# The sd–p² interaction, singlet–triplet inversion, and the ²D levels of s²d and sp²

Dear colleague,

The configurations $sd$ and $p^2$ each contain a ¹D term, and the Coulomb repulsion mixes the two. The ³D term of $sd$ finds no partner in $p^2$. The mixing can therefore push ¹D below ³D. When a further $s$ electron is present, the same interaction couples the ²D terms of $s^2d$ and $sp^2$, with a matrix element smaller by $\sqrt2$. Below I derive both matrix elements, the condition for inversion, and the formulas that connect your two ²D levels with the radial integral.

## Premises and conventions

1. The Hamiltonian is $H=\sum_i h(i)+\sum_{i<j}1/r_{ij}$ in atomic units, with $h$ spherical and free of spin. Spin–orbit coupling is left out, so $L$, $S$, $M_L$ and $M_S$ are conserved.
2. Both configurations are built from one orthonormal set of orbitals $s$, $p$, $d$ with real radial functions $P(r)=r\,R(r)$ and $\int_0^\infty P^2\,dr=1$.
3. Any other shells are closed and the same in both configurations.
4. The calculation is confined to the two configurations that interact.

The radial integrals are

$$R^k(ab,ce)=\int_0^\infty\!\!\int_0^\infty P_a(r_1)P_b(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,P_c(r_1)P_e(r_2)\,dr_1dr_2 ,$$

with $G^2(s,d)=R^2(sd,ds)$ and $F^0(s,d)=R^0(sd,sd)$. I write $R^1$ for $R^1(sd,pp)$ and $G^2$ for $G^2(s,d)$; the 2 in $G^2$ is a rank, not a power. The spherical harmonics have the Condon–Shortley phase, and $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. The addition theorem then reads

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}\sum_q C^{k}_q(1)^*\,C^k_q(2).$$

## The orbital matrix element

A matrix element between terms does not depend on $M_L$, so I take $M_L=2$ throughout. The orbitals needed are $s$, $d$ with $m=2$, and $p$ with $m=1$. From here on $d$ and $p$ denote these components. The basic quantity is

$$g=\langle s(1)d(2)|1/r_{12}|p(1)p(2)\rangle .$$

For electron 1 the angular integrand contains $Y_{00}Y_{11}$, and $Y_{00}$ is a constant. Orthogonality of the harmonics leaves the single term $k=1$, $q=1$:

$$\int Y_{00}\,C^{1*}_1\,Y_{11}\,d\Omega=\sqrt{\frac{4\pi}{3}}\,\frac1{\sqrt{4\pi}}=\frac1{\sqrt3}.$$

For electron 2 I insert

$$Y_{11}=-\sqrt{\tfrac{3}{8\pi}}\sin\theta\,e^{i\varphi},\qquad C^1_1=-\tfrac1{\sqrt2}\sin\theta\,e^{i\varphi},\qquad Y_{22}=\tfrac14\sqrt{\tfrac{15}{2\pi}}\sin^2\theta\,e^{2i\varphi}.$$

The phases cancel, the azimuthal integral gives $2\pi$, and with $u=\cos\theta$

$$\int Y_{22}^*\,C^1_1\,Y_{11}\,d\Omega=\frac{3\sqrt5}{8\sqrt2}\int_{-1}^{1}(1-u^2)^2du=\frac{3\sqrt5}{8\sqrt2}\cdot\frac{16}{15}=\sqrt{\frac25}.$$

The product of the two angular factors is

$$g=\sqrt{\tfrac{2}{15}}\;R^1 .$$

## The interaction as a pair operator

Let $s^\dagger_\sigma$, $d^\dagger_\sigma$, $p^\dagger_\sigma$ create electrons of spin $\sigma$. The repulsion is $\frac12\sum\langle ab|1/r_{12}|ce\rangle\,a^\dagger b^\dagger e\,c$. The part that turns two $p$ electrons into $s$ and $d$ occurs twice in this sum, since $a,b$ may be $s,d$ or $d,s$. The two contributions are equal, because exchanging the electron labels changes neither the integral nor the operator product. They cancel the factor $\frac12$:

$$H_c=g\sum_{\sigma\sigma'}s^\dagger_\sigma d^\dagger_{\sigma'}\,p_{\sigma'}p_\sigma+\text{h.c.}$$

Terms with $\sigma=\sigma'$ vanish because $p_\sigma p_\sigma=0$. In the remaining two terms I use $p_\uparrow p_\downarrow=-p_\downarrow p_\uparrow$ and define

$$A^\dagger=\tfrac1{\sqrt2}\left(s^\dagger_\uparrow d^\dagger_\downarrow-s^\dagger_\downarrow d^\dagger_\uparrow\right),\qquad B^\dagger=p^\dagger_\uparrow p^\dagger_\downarrow ,\qquad B=p_\downarrow p_\uparrow .$$

The result is

$$H_c=V\left(A^\dagger B+B^\dagger A\right),\qquad V=\sqrt2\,g=\frac{2}{\sqrt{15}}\,R^1 .$$

The operator $A^\dagger$ creates a normalised singlet pair $sd$, and $B^\dagger$ creates a normalised pair $p^2$. The one-electron part of $H$ adds nothing to this coupling, because the determinants differ in two spin-orbitals. The closed shells add nothing for the same reason.

## Two electrons: ¹D is coupled, ³D is not

The largest $M_L$ in $p^2$ is 2. It requires both electrons in $m=1$, and the Pauli principle then demands opposite spins. So $B^\dagger|0\rangle$ belongs to ¹D, and $p^2$ has no ³D term. The largest $M_L$ in $sd$ is also 2, and $A^\dagger|0\rangle$ is its ¹D state. Therefore

$$\boxed{\;|\langle sd\;{}^1D|1/r_{12}|p^2\;{}^1D\rangle|=\frac{2}{\sqrt{15}}\,|R^1(sd,pp)|\;}$$

The modulus removes the dependence on the phases chosen for the states.

Next come the energies of $sd$ before mixing. The direct repulsion is $F^0(s,d)$, since the $s$ density is spherical and selects $k=0$. The exchange integral contains the product $Y_{00}Y_{22}$, which selects $k=2$, $q=2$. Each electron contributes an angular factor $1/\sqrt5$, so

$$K=\langle s(1)d(2)|1/r_{12}|d(1)s(2)\rangle=\tfrac15G^2 .$$

The singlet has a symmetric orbital part and gains $+K$. The triplet has an antisymmetric orbital part and gains $-K$. With all common contributions collected in $E_c$,

$$E_S=E_c+\tfrac15G^2,\qquad E_T=E_c-\tfrac15G^2,\qquad X\equiv E_S-E_T=\tfrac25G^2 .$$

The sign of $X$ follows from electrostatics. With $\rho=s^*d$ and its Fourier transform $\tilde\rho(\mathbf k)=\int\rho\,e^{-i\mathbf k\cdot\mathbf r}d^3r$,

$$K=\frac1{2\pi^2}\int\frac{|\tilde\rho(\mathbf k)|^2}{k^2}\,d^3k>0 .$$

Without configuration interaction, ³D thus lies below ¹D.

## The condition for inversion

Let $E_P$ be the energy of $p^2$ ¹D before mixing, and let it lie above the triplet. I measure its distance from the triplet:

$$\Delta=E_P-E_T>0 .$$

The mixed singlet energies are the roots of

$$f(E)=(E-E_S)(E-E_P)-V^2=0 .$$

This parabola opens upwards and is negative between its roots $E_-<E_+$. At the triplet energy it has the value

$$f(E_T)=X\Delta-V^2 .$$

If $V^2>X\Delta$, then $f(E_T)<0$, the triplet lies between the roots, and $E_-<E_T$. If $V^2\le X\Delta$, then $E_T$ does not lie between the roots. Since $E_T$ is smaller than both $E_S$ and $E_P$, it is also smaller than their mean, which is the midpoint of the roots. So $E_T\le E_-$, and there is no inversion. Within the premises the condition is both necessary and sufficient:

$$\boxed{\;E_-({}^1D)<E({}^3D)\iff\frac{V^2}{\Delta}>\frac25\,G^2(s,d)\;}$$

Inserting $V$ gives a form with radial integrals alone:

$$\Delta<\frac23\,\frac{[R^1(sd,pp)]^2}{G^2(s,d)} .$$

The reference point of $\Delta$ matters. In terms of the distance between the unmixed singlets, $\Delta_0=E_P-E_S=\Delta-X$, the condition becomes $V^2>X(\Delta_0+X)$. For $\Delta_0>0$ this is stricter than the second-order estimate $V^2/\Delta_0>X$. When $\Delta_0>0$, the lower singlet also has its larger component in $sd$, so the label $sd$ ¹D is justified by its composition.

The plot below shows the lower singlet energy $E_-$, measured from the triplet in units of $X=\frac25G^2$, against the coupling $V/X$ for $\Delta/X$ fixed at 2, 4 and 8. Each curve starts at the exchange splitting $X$ and falls through the triplet energy at $V/X=\sqrt{\Delta/X}$, where inversion sets in. The more distant $p^2$ lies, the stronger the coupling must be.

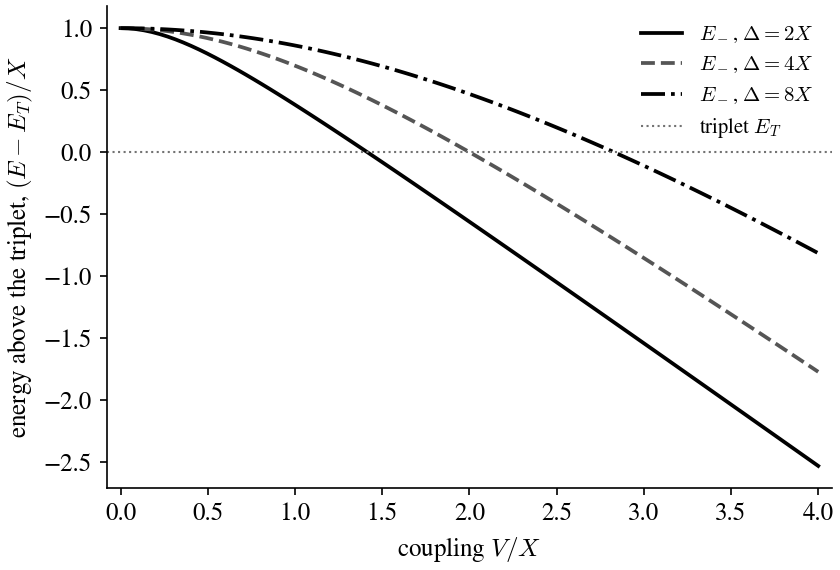

## The same condition as an effective spin coupling

You may prefer to keep $sd$ alone and let $p^2$ act through an effective operator. The coupled equations for the singlet amplitudes are

$$(E_S-E)\,c_S+V\,c_P=0,\qquad V\,c_S+(E_P-E)\,c_P=0 .$$

Eliminating $c_P$ gives $E=E_S-V^2/(E_P-E)$. This shift acts on the singlet alone. For two spins one half, the scalar product $\mathbf s_s\cdot\mathbf s_d$ equals $-\frac34$ in the singlet and $\frac14$ in the triplet, so $\frac14-\mathbf s_s\cdot\mathbf s_d$ projects on the singlet. Exchange takes the values $\pm\frac15G^2$ and can be written in the same scalar product. Together,

$$H_{\rm eff}(E)=E_c-\frac{G^2}{5}\left(\frac12+2\,\mathbf s_s\cdot\mathbf s_d\right)-\frac{V^2}{E_P-E}\left(\frac14-\mathbf s_s\cdot\mathbf s_d\right).$$

The coefficient of $\mathbf s_s\cdot\mathbf s_d$ is

$$J(E)=\frac{V^2}{E_P-E}-\frac25\,G^2 .$$

Exchange favours parallel spins, and the virtual excitation to $p^2$ favours antiparallel ones. At $E=E_T$ the denominator is $\Delta$, and $J(E_T)>0$ is the inversion condition found above.

## Adding the spectator s electron

Now consider three electrons with $M_L=2$ and $M_S=\frac12$. Each configuration has one determinant with these values:

$$|s^2d\rangle=s^\dagger_\uparrow s^\dagger_\downarrow d^\dagger_\uparrow|0\rangle,\qquad |sp^2\rangle=s^\dagger_\uparrow B^\dagger|0\rangle .$$

In both configurations 2 is the largest $M_L$, and at this $M_L$ the possible values of $M_S$ are $\pm\frac12$. Both determinants are therefore pure ²D states, and each configuration has one ²D term.

Apply $H_c$ to the second state. The pair operator $B$ commutes with $s^\dagger_\uparrow$, and $BB^\dagger|0\rangle=|0\rangle$. The part that leads to $s^2d$ is

$$V A^\dagger s^\dagger_\uparrow|0\rangle=\frac{V}{\sqrt2}\left(s^\dagger_\uparrow d^\dagger_\downarrow s^\dagger_\uparrow-s^\dagger_\downarrow d^\dagger_\uparrow s^\dagger_\uparrow\right)|0\rangle .$$

The first term would put two electrons into $s_\uparrow$ and vanishes. In the second, $s^\dagger_\uparrow$ moves to the front past two operators, without a change of sign. What remains is $-(V/\sqrt2)\,|s^2d\rangle$. With $W$ for the modulus of the matrix element,

$$\boxed{\;W=|\langle s^2d\;{}^2D|H|sp^2\;{}^2D\rangle|=\frac{|V|}{\sqrt2}=\sqrt{\frac{2}{15}}\;|R^1(sd,pp)|\;}$$

The spectator blocks one of the two spin components of the singlet pair, and this halves the square of the coupling. The angular factor contains no principal quantum number. It is the same for $3s^23d$–$3s3p^2$, the Si II case, and for $4s^24d$–$4s4p^2$, the Ga I case.

The configuration $s^2d$ has ²D as its one term, so there is no triplet–singlet pair to invert. The interaction appears as a repulsion between two ²D levels.

## Levels and composition of the two ²D states

Put the zero of energy at the unmixed $sp^2$ ²D level, and let the unmixed $s^2d$ ²D level lie at $D>0$. In the order $sp^2$, $s^2d$, and with the relative phase chosen to make the coupling positive,

$$H=\begin{pmatrix}0&W\\W&D\end{pmatrix},\qquad E_\mp=\tfrac12(D\mp\Sigma),\qquad \Sigma=\sqrt{D^2+4W^2}.$$

The observable separation is $\Sigma$. The derivative $\partial H/\partial D$ is the projector on $s^2d$. By the Hellmann–Feynman theorem, the weight of $s^2d$ in the lower level is

$$w=\frac{\partial E_-}{\partial D}=\frac12\left(1-\frac{D}{\Sigma}\right).$$

The lower level is depressed by $\delta=-E_-$. The characteristic equation gives $\delta(D+\delta)=W^2$, so $\delta=W^2/(D+\delta)$ is smaller than the second-order value $W^2/D$.

A measured separation also limits the radial integral. Since $\Sigma\ge2W$,

$$|R^1(sd,pp)|\le\sqrt{\tfrac{15}{8}}\;\Sigma .$$

## Numerical illustration: a model ion of the Si II kind

Take a model ion with the configurations $3s^23d$ and $3s3p^2$. I assume $R^1(sd,pp)=$ 4 eV and an unmixed separation $D=$ 1 eV, with $sp^2$ below. The numbers that follow belong to this model.

The coupling is

$$W=\sqrt{\tfrac2{15}}\,R^1 ,$$

which gives 1.46 eV. The results are:

| Quantity | Value |
|---|---|
| Separation $\Sigma$ of the mixed levels | 3.09 eV |
| Lower level $E_-$ | −1.04 eV |
| Upper level $E_+$ | 2.04 eV |
| Weight $w$ of $s^2d$ in the lower level | 0.338 |
| Second-order depression $W^2/D$ | 2.13 eV |

The coupling is larger than the unmixed separation, and the second-order depression exceeds the one from the diagonalisation, 1.04 eV. For this model you should therefore use the two-by-two matrix.

Read in the other direction, the separation $\Sigma$ alone would limit $R^1$ to at most 4.23 eV, and the assumed value respects this bound. If $R^1$ is known as well, $D=\sqrt{\Sigma^2-\frac{8}{15}(R^1)^2}$ returns the unmixed separation, and $w$ then gives the composition of the lower level.